Dear colleague,

For your dipolar condensate I take $N$ identical bosons of mass $m$ at zero temperature, each with a magnetic moment $\mu$ held along the $z$ axis. In SI units their effective pair interaction is

$$U(\mathbf r)=g\,\delta(\mathbf r)+\frac{\mu_0\mu^2}{4\pi}\,\frac{1-3\cos^2\theta}{r^3},\qquad g=\frac{4\pi\hbar^2a}{m},$$

where $\theta$ is the angle between $\mathbf r$ and $z$, and the scattering length $a$ is positive. Two premises underlie the problems below. First, the transform $V(\mathbf k)=\int U(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$ stands for the full low-energy scattering amplitude, expressed as a coupling constant, so $a$ is the scattering length with the dipolar force present. Second, the fraction of atoms outside the condensate is small, and the Hamiltonian is kept to second order in their operators. I write $e_k=\hbar^2k^2/2m$ for the free-particle energy.

## Problem 1. The interaction in momentum space

*Find $V(\mathbf k)$, defining the dipolar integral by removing a sphere of radius $b$ about the origin and letting $b\to0$.*

**Solution.** With the Legendre polynomial $P_2(t)=(3t^2-1)/2$, the dipolar term is $-\mu_0\mu^2P_2(\cos\theta)/(2\pi r^3)$. The expansion of a plane wave in spherical waves gives the integral over the directions of $\mathbf r$,

$$\int e^{-i\mathbf k\cdot\mathbf r}P_2(\cos\theta)\,d\Omega=-4\pi j_2(kr)\,P_2(\cos\theta_k),$$

where $j_l$ is a spherical Bessel function and $\theta_k$ is the angle between $\mathbf k$ and $z$. Because $j_2(x)/x=-\frac{d}{dx}[j_1(x)/x]$, the radial integral is

$$\int_b^\infty\frac{j_2(kr)}{r}\,dr=\frac{j_1(kb)}{kb}\;\longrightarrow\;\frac13 .$$

The dipolar term therefore transforms into $(\mu_0\mu^2/3)(3\cos^2\theta_k-1)$. Adding the contact term, you have

$$V(\mathbf k)=g\left[1+\epsilon_{dd}\,(3\cos^2\theta_k-1)\right],\tag{1}$$

$$\epsilon_{dd}=\frac{\mu_0\mu^2}{3g}=\frac{a_{dd}}{a},\qquad a_{dd}=\frac{\mu_0\mu^2m}{12\pi\hbar^2}.\tag{2}$$

The coupling depends on the direction of $\mathbf k$ and is independent of its length. It ranges from $g(1-\epsilon_{dd})$ for $\mathbf k$ perpendicular to the dipoles to $g(1+2\epsilon_{dd})$ for $\mathbf k$ along them. Since (1) has no limit at $\mathbf k=0$, the value $V_0$ there needs a convention; for the uniform gas I take the directional average, $V_0=g$.

## Problem 2. The excitation spectrum

*Put the gas in a periodic box of volume $L^3$ at density $n=N/L^3$. Find the excitation energies and the ground-state energy when $V(\mathbf k)\ge0$ in all directions.*

**Solution.** In terms of plane-wave operators,

$$\hat H=\sum_{\mathbf k}e_k\,\hat a^\dagger_{\mathbf k}\hat a_{\mathbf k}+\frac1{2L^3}\sum_{\mathbf k_1,\mathbf k_2,\mathbf k}V(\mathbf k)\,\hat a^\dagger_{\mathbf k_1+\mathbf k}\hat a^\dagger_{\mathbf k_2-\mathbf k}\hat a_{\mathbf k_2}\hat a_{\mathbf k_1}.$$

Replace $\hat a_0$ and $\hat a_0^\dagger$ by the square root of the condensate number $N-\sum_{\mathbf k\ne0}\hat a^\dagger_{\mathbf k}\hat a_{\mathbf k}$. An excited atom gains the direct energy $nV_0$ and the exchange energy $nV(\mathbf k)$, while its removal lowers the energy of the condensate by $nV_0$. Thus $V_0$ cancels from the quadratic terms. With $\Delta_{\mathbf k}=nV(\mathbf k)$ and $\xi_{\mathbf k}=e_k+\Delta_{\mathbf k}$,

$$\hat H=\frac{V_0n^2L^3}{2}+\sum_{\mathbf k\ne0}\left[\xi_{\mathbf k}\hat a^\dagger_{\mathbf k}\hat a_{\mathbf k}+\frac{\Delta_{\mathbf k}}2\left(\hat a^\dagger_{\mathbf k}\hat a^\dagger_{-\mathbf k}+\hat a_{\mathbf k}\hat a_{-\mathbf k}\right)\right].\tag{3}$$

Now make the Bogoliubov substitution $\hat a_{\mathbf k}=u\,\hat b_{\mathbf k}-v\,\hat b^\dagger_{-\mathbf k}$, with real coefficients that depend on $\mathbf k$ and obey $u^2-v^2=1$ to preserve the commutators. The terms that create or destroy two quasiparticles vanish if $2uv\,\xi=(u^2+v^2)\Delta$. The solution is

$$u^2+v^2=\frac{\xi}{E},\qquad 2uv=\frac{\Delta}{E},\qquad v^2=\frac12\left(\frac{\xi}{E}-1\right),$$

where $E^2=\xi^2-\Delta^2$. The coefficient of $\hat b^\dagger\hat b$ becomes $\xi(u^2+v^2)-2\Delta uv=E$, and each wave vector leaves a constant $\xi v^2-\Delta uv=(E-\xi)/2$. Hence

$$\hat H=\frac{V_0n^2L^3}{2}+\frac12\sum_{\mathbf k\ne0}(E_{\mathbf k}-\xi_{\mathbf k})+\sum_{\mathbf k\ne0}E_{\mathbf k}\,\hat b^\dagger_{\mathbf k}\hat b_{\mathbf k},\tag{4}$$

$$E_{\mathbf k}^2=e_k\left[e_k+2nV(\mathbf k)\right].\tag{5}$$

The first two terms of (4) are the ground-state energy. For $e_k\ll nV(\mathbf k)$ the excitations are phonons, $E_{\mathbf k}=\hbar ck$, with $c=\sqrt{nV(\mathbf k)/m}$. Along and across the dipoles the sound speeds are

$$c_\parallel=\sqrt{\frac{gn(1+2\epsilon_{dd})}{m}},\qquad c_\perp=\sqrt{\frac{gn(1-\epsilon_{dd})}{m}}.\tag{6}$$

At this order their ratio depends only on $\epsilon_{dd}$.

## Problem 3. Stability

*For which $\epsilon_{dd}$ is the uniform condensate described by (3) dynamically stable in an infinite box? Find the fastest growth rate when it is unstable.*

**Solution.** For either sign of $V(\mathbf k)$, the Heisenberg equations of (3) are

$$i\hbar\frac{d}{dt}\begin{pmatrix}\hat a_{\mathbf k}\\ \hat a^\dagger_{-\mathbf k}\end{pmatrix}=\begin{pmatrix}\xi&\Delta\\-\Delta&-\xi\end{pmatrix}\begin{pmatrix}\hat a_{\mathbf k}\\ \hat a^\dagger_{-\mathbf k}\end{pmatrix}.$$

The square of this matrix is $\xi^2-\Delta^2$ times the unit matrix, so its eigenvalues are $\pm E_{\mathbf k}$ with $E_{\mathbf k}^2$ given by (5). A mode grows exponentially when $E_{\mathbf k}^2<0$, that is, when $e_k<-2nV(\mathbf k)$. An infinite box admits arbitrarily small $e_k$, so stability requires $V(\mathbf k)\ge0$ in every direction. The smallest coupling is $g(1-\epsilon_{dd})$, and the gas is therefore stable if and only if

$$\epsilon_{dd}\le1,\qquad\text{equivalently}\qquad a\ge a_{dd}.\tag{7}$$

For $\epsilon_{dd}>1$ the unstable directions form a belt about the plane perpendicular to the dipoles,

$$|\cos\theta_k|<t_0=\sqrt{\frac{\epsilon_{dd}-1}{3\epsilon_{dd}}}.$$

Writing $E_{\mathbf k}^2=(e_k+nV)^2-(nV)^2$ shows that it is most negative at $\theta_k=\pi/2$ and $e_k=gn(\epsilon_{dd}-1)$. The amplitude of that mode grows by a factor $e$ in the time

$$\tau=\frac{\hbar}{gn(\epsilon_{dd}-1)}.\tag{8}$$

## Problem 4. The Lee–Huang–Yang energy

*For $\epsilon_{dd}\le1$, evaluate the correction to the mean-field energy density $gn^2/2$, and find the fraction of atoms outside the condensate.*

**Solution.** At large $k$ we have $E-\xi=-\Delta^2/(2e_k)+O(\Delta^3/e_k^2)$, so the sum in (4) diverges linearly with a cutoff in $k$. The divergent part of the energy density is $n^2/2$ times

$$-\int\frac{d^3k}{(2\pi)^3}\,\frac{V(\mathbf k)^2}{2e_k},$$

which is the second Born term for the scattering of two atoms at rest. By my first premise, $g$ already contains that term. To count it once, I subtract it from (4), which leaves the convergent Lee–Huang–Yang (LHY) energy density

$$\mathcal E_{\rm LHY}=\frac12\int\frac{d^3k}{(2\pi)^3}\left[E_{\mathbf k}-\xi_{\mathbf k}+\frac{\Delta_{\mathbf k}^2}{2e_k}\right].$$

Along a fixed direction $\Delta$ is constant, so you can put $k=x\sqrt{2m\Delta}/\hbar$. Then $e_k=\Delta x^2$, $E=\Delta\,x\sqrt{x^2+2}$ and $\xi=\Delta(x^2+1)$. The angular and radial integrals separate:

$$\mathcal E_{\rm LHY}=\frac1{4\pi^2}\left(\frac{2m}{\hbar^2}\right)^{3/2}\left\langle\Delta^{5/2}\right\rangle J,$$

$$J=\int_0^\infty\left[x^3\sqrt{x^2+2}-x^4-x^2+\frac12\right]dx,$$

where the angle brackets denote the average over directions. An antiderivative of the integrand is

$$\frac{(x^2+2)^{3/2}(3x^2-4)}{15}-\frac{x^5}5-\frac{x^3}3+\frac x2 .$$

It tends to zero at infinity and equals $-8\sqrt2/15$ at the origin, so $J=8\sqrt2/15$. With $t=\cos\theta_k$, define

$$Q_l(\epsilon_{dd})=\int_0^1\left[1+\epsilon_{dd}(3t^2-1)\right]^{l/2}dt,\tag{9}$$

so that $\langle\Delta^{l/2}\rangle=(gn)^{l/2}Q_l$. Using $mg/\hbar^2=4\pi a$, you obtain

$$\boxed{\;\mathcal E_{\rm LHY}=\frac{64}{15\sqrt\pi}\,gn^2\sqrt{na^3}\;Q_5(\epsilon_{dd})\;}\tag{10}$$

The density of atoms outside the condensate is $n_{\rm ex}=\int v^2\,d^3k/(2\pi)^3$. The same substitution leads to the radial integral

$$\int_0^\infty\frac{x^2}2\left[\frac{x^2+1}{x\sqrt{x^2+2}}-1\right]dx=\left[\frac{(x^2-1)\sqrt{x^2+2}-x^3}{6}\right]_0^\infty=\frac{\sqrt2}6 .$$

Multiplying by $(2m/\hbar^2)^{3/2}\langle\Delta^{3/2}\rangle/(2\pi^2)$ and dividing by $n$ gives

$$\frac{n_{\rm ex}}n=\frac8{3\sqrt\pi}\sqrt{na^3}\;Q_3(\epsilon_{dd}).\tag{11}$$

The second premise thus becomes the condition $\sqrt{na^3}\,Q_3\ll1$, which together with (7) states the range of (10).

## Problem 5. The angular factor

*Expand $Q_5$ for weak dipoles, find it in closed form, and examine the integral (9) for $\epsilon_{dd}>1$.*

**Solution.** The averages of the first three powers of $3t^2-1$ over $0\le t\le1$ are $0$, $4/5$ and $16/35$. The corresponding binomial coefficients for the exponent $5/2$ are $5/2$, $15/8$ and $5/16$. Therefore

$$Q_5=1+\frac32\epsilon_{dd}^2+\frac17\epsilon_{dd}^3+O(\epsilon_{dd}^4).\tag{12}$$

For the closed form, set $p=1-\epsilon_{dd}$, $q=3\epsilon_{dd}$ and $w=p+q=1+2\epsilon_{dd}$. Integrating the identity

$$\frac d{dt}\left[t\,(p+qt^2)^{l/2}\right]=(l+1)(p+qt^2)^{l/2}-lp\,(p+qt^2)^{l/2-1}$$

from $0$ to $1$ gives a recurrence, whose starting value is elementary:

$$Q_l=\frac{w^{l/2}+lp\,Q_{l-2}}{l+1},\qquad Q_{-1}=\frac1{\sqrt q}\ln\frac{\sqrt q+\sqrt w}{\sqrt{|p|}}.$$

Two steps give $Q_3$, and the third gives

$$Q_5=\frac{w^{5/2}}6+\frac{5p\,w^{3/2}}{24}+\frac{5p^2w^{1/2}}{16}+\frac{5p^3}{16\sqrt q}\ln\frac{\sqrt q+\sqrt w}{\sqrt{|p|}}.\tag{13}$$

The integrand of $Q_5$ is convex in $\epsilon_{dd}$, and the slope of $Q_5$ vanishes at $\epsilon_{dd}=0$. So $Q_5$ rises monotonically across the stable range, from $1$ to $Q_5(1)=3\sqrt3/2$, which is 2.60. At that end point the quadratic form $1+\frac32\epsilon_{dd}^2$ gives $5/2$, too low by 3.8 percent.

For $\epsilon_{dd}>1$ the integrand is imaginary in the unstable belt $t<t_0$. The real part of $Q_5$ is the integral from $t_0$ to $1$. Since $p+qt_0^2=0$, the lower limit adds no boundary term to the recurrence, and the starting integral is again the logarithm written with $|p|$. Equation (13) therefore gives $\operatorname{Re}Q_5$ in this range. The substitution $t=t_0y$ in the belt gives

$$|\operatorname{Im}Q_5|=|p|^{5/2}\,t_0\int_0^1(1-y^2)^{5/2}dy=\frac{5\pi|p|^3}{32\sqrt q}.\tag{14}$$

For $\epsilon_{dd}>1$, then, (10) is complex and is not the energy density of a ground state.

## Problem 6. Self-binding

To pass to a finite cloud without a trap, I adopt two further premises, which define the droplet model. The LHY energy is evaluated at the local density $n(\mathbf r)=|\psi(\mathbf r)|^2$, and $Q_5$ is replaced by its real part $\bar Q_5$, so that the directions with $V(\mathbf k)\ge0$ are kept and the unstable belt is dropped. With $\tilde n(\mathbf k)$ the Fourier transform of the density and $\int n\,d^3r=N$, the energy is

$$W=\frac{\hbar^2}{2m}\int|\nabla\psi|^2d^3r+\frac12\int\frac{d^3k}{(2\pi)^3}V(\mathbf k)|\tilde n(\mathbf k)|^2+\gamma\int n^{5/2}d^3r,\tag{15}$$

$$\gamma=\frac{64}{15\sqrt\pi}\,g\,a^{3/2}\,\bar Q_5 .$$

I call a cloud self-bound if $W<0$.

*Show that self-binding requires $\epsilon_{dd}>1$, and that the LHY term bounds the energy per atom from below.*

**Solution.** The kinetic term is non-negative, and $V(\mathbf k)\ge g(1-\epsilon_{dd})$. Parseval's theorem then gives

$$W\ge\int n\,\phi(n)\,d^3r,\qquad \phi(n)=-\frac g2(\epsilon_{dd}-1)\,n+\gamma n^{3/2}.$$

For $\epsilon_{dd}\le1$ the function $\phi$ is positive at every nonzero density, and no cloud is self-bound. For $\epsilon_{dd}>1$ it has a minimum where $\gamma\sqrt n=g(\epsilon_{dd}-1)/3$, at the density

$$n_*=\frac{\pi}{a^3}\left[\frac{5(\epsilon_{dd}-1)}{64\,\bar Q_5}\right]^2.\tag{16}$$

Replacing $\phi(n)$ by this minimum, you find

$$\frac WN\ge\phi(n_*)=-\frac16\,g\,n_*(\epsilon_{dd}-1).\tag{17}$$

The repulsion, which grows as $n^{3/2}$ per atom, thus prevents the attraction, which grows as $n$, from lowering the energy without limit.

The same inequality explains my definition. If the largest density in the cloud is $n_{\max}$, then $W\ge-\frac12g(\epsilon_{dd}-1)Nn_{\max}$. A cloud that keeps a fixed negative energy must have $n_{\max}\ge2|W|/[g(\epsilon_{dd}-1)N]$, so it cannot spread out to zero density.

## Problem 7. How many atoms make a droplet?

*For $\epsilon_{dd}>1$, use a real $\psi$ with the Gaussian density*

$$n(\mathbf r)=\frac N{\pi^{3/2}\sigma_\rho^2\sigma_z}\exp\left(-\frac{x^2+y^2}{\sigma_\rho^2}-\frac{z^2}{\sigma_z^2}\right)$$

*to find an atom number above which (15) has self-bound states.*

**Solution.** Let $\kappa=\sigma_\rho/\sigma_z$. The kinetic energy per atom is $(\hbar^2/4m)(2/\sigma_\rho^2+1/\sigma_z^2)$, and

$$\int n^{5/2}d^3r=\left(\frac25\right)^{3/2}\frac{N^{5/2}}{\pi^{9/4}(\sigma_\rho^2\sigma_z)^{3/2}}.$$

For the interaction, introduce $\mathbf K=(\sigma_\rho k_x,\sigma_\rho k_y,\sigma_zk_z)$, in which $|\tilde n|^2=N^2e^{-K^2/2}$ is isotropic. If $t$ now denotes the direction cosine of $\mathbf K$ along $z$, then $\cos^2\theta_k=\kappa^2t^2/(1-t^2+\kappa^2t^2)$. The second term of (15) becomes

$$\frac{gN^2\,[1-\epsilon_{dd}f(\kappa)]}{2(2\pi)^{3/2}\sigma_\rho^2\sigma_z},\qquad f(\kappa)=1-3\int_0^1\frac{\kappa^2t^2\,dt}{1-t^2+\kappa^2t^2}.$$

The integrand increases with $\kappa$, so $f$ falls from $1$ at $\kappa\to0$ through $0$ at $\kappa=1$. A net attraction needs $\epsilon_{dd}f>1$, and hence a cloud elongated along the dipoles. For $\kappa<1$,

$$f(\kappa)=\frac{1+2\kappa^2}{1-\kappa^2}-\frac{3\kappa^2\operatorname{artanh}\sqrt{1-\kappa^2}}{(1-\kappa^2)^{3/2}}.$$

With $s=\sigma_z/a$ the three terms combine into

$$\frac WN=\frac{\hbar^2}{ma^2}\left[\frac A{s^2}-\frac{BN}{s^3}+\frac{CN^{3/2}}{s^{9/2}}\right],\tag{18}$$

$$A=\frac{2+\kappa^2}{4\kappa^2},\qquad B=\frac{\epsilon_{dd}f-1}{\sqrt{2\pi}\,\kappa^2},\qquad C=\frac{256}{15}\left(\frac25\right)^{3/2}\frac{\bar Q_5}{\pi^{7/4}\kappa^3}.$$

Take a shape with $B>0$. Without the LHY term, (18) would fall to $-\infty$ as $s\to0$. With it, the sign of $W$ is that of $A-BN/s+CN^{3/2}/s^{5/2}$. This expression is smallest at $s^{3/2}=5C\sqrt N/(2B)$, where it equals $A-3BN/(5s)$. It is negative there when $N$ exceeds

$$N_0(\kappa)=\frac52\left(\frac53\right)^{3/2}\frac{A^{3/2}C}{B^{5/2}}=\frac{2^{27/4}}{3^{5/2}\sqrt\pi}\;\frac{\bar Q_5\,(2+\kappa^2)^{3/2}}{\kappa\,[\epsilon_{dd}f(\kappa)-1]^{5/2}}.\tag{19}$$

Let $N_c$ be the minimum of $N_0$ over the shapes with $B>0$, reached at $\kappa_c$. At $N=N_c$ the best Gaussian has zero energy, and its widths are

$$\sigma_z=\frac{3BN_c}{5A}\,a,\qquad\sigma_\rho=\kappa_c\sigma_z,\tag{20}$$

with $A$ and $B$ taken at $\kappa_c$. By the variational principle, $N>N_c$ is sufficient for self-binding in the model. Because $f<1$ and $\kappa<1$ in (19), $N_c$ diverges at least as fast as $(\epsilon_{dd}-1)^{-5/2}$ when $a$ approaches $a_{dd}$ from below.

## Problem 8. A model of dysprosium-164

*Represent $^{164}\mathrm{Dy}$ by a model atom of mass 164 amu with an assumed moment of 10 Bohr magnetons. Start from a uniform gas of density 10¹⁴ cm⁻³ with an assumed scattering length of 150 $a_B$, where $a_B$ is the Bohr radius. Find its sound speeds, depletion and LHY energy. Then lower the scattering length to the assumed values 100, 90 and 80 $a_B$, and decide where the criterion of Problem 7 guarantees a droplet of 10000 atoms.*

**Solution.** All the figures that follow belong to this model atom. Equation (2) gives a dipolar length $a_{dd}$ of 133 $a_B$, which by (7) is the smallest scattering length of a stable uniform gas.

At 150 $a_B$ the ratio $\epsilon_{dd}$ is 0.884, so the gas is stable. From (6), sound travels at 2.04 mm/s along the dipoles and at 0.416 mm/s across them. The gas parameter $na^3$ is 5.00 × 10⁻⁵ and $Q_3$ is 1.23, so (11) puts 1.3 percent of the atoms outside the condensate, in keeping with the second premise.

Equation (13) gives 2.24 for $Q_5$, against 2.17 from the quadratic form. By (10), the LHY energy per atom, divided by Boltzmann's constant, is 1.13 nK. This is 7.6 percent of the mean-field value $gn/2$.

The three lower scattering lengths lie below $a_{dd}$, so the uniform gas is unstable at each. In the table, $\tau$ is the growth time (8) at the starting density, the angular factors come from (13) and (14), and $n_*$ comes from (16). The remaining rows follow from minimising (19) numerically and using (20); the peak density is $N_c/(\pi^{3/2}\sigma_\rho^2\sigma_z)$.

| $a/a_B$ | 100 | 90 | 80 |
|---|---|---|---|
| $\epsilon_{dd}$ | 1.33 | 1.47 | 1.66 |
| $\tau$ (ms) | 1.19 | 0.910 | 0.737 |
| $\bar Q_5$ | 3.83 | 4.50 | 5.44 |
| Modulus of $\operatorname{Im}Q_5$ | 0.00858 | 0.0249 | 0.0628 |
| $n_*$ (cm⁻³) | 9.41 × 10¹⁴ | 1.97 × 10¹⁵ | 3.71 × 10¹⁵ |
| $\kappa_c$ | 0.0880 | 0.105 | 0.122 |
| $N_c$ | 1.39 × 10⁴ | 5440 | 2520 |
| $\sigma_\rho$ at $N_c$ (µm) | 0.806 | 0.490 | 0.323 |
| $\sigma_z$ at $N_c$ (µm) | 9.16 | 4.65 | 2.65 |
| Peak density at $N_c$ (cm⁻³) | 4.21 × 10¹⁴ | 8.75 × 10¹⁴ | 1.64 × 10¹⁵ |

In all three cases the threshold cloud is more than five times as long as it is wide, with its long axis along the dipoles. From left to right its peak density rises and the threshold number falls.

At 100 $a_B$ your 10000 atoms are fewer than $N_c$, so no Gaussian cloud has negative energy and the criterion gives no guarantee. At 90 and 80 $a_B$ they exceed $N_c$, and the model holds them as a self-bound droplet, drawn together by the dipolar attraction and kept from collapse by the LHY energy.

The plot below shows the threshold $N_c$ of the model atom against the scattering length, with (19) minimised over the shape at each $a$; above the curve, self-binding is guaranteed in the model. The threshold rises ever more steeply as $a$ approaches $a_{dd}$, which is 133 $a_B$. It crosses the horizontal line of your 10000 atoms between 90 and 100 $a_B$, so the criterion guarantees your droplet only to the left of that crossing.

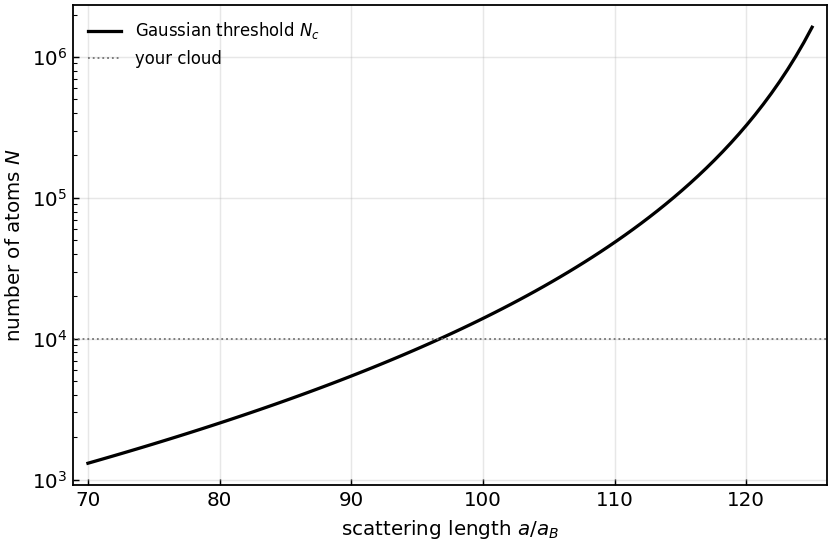

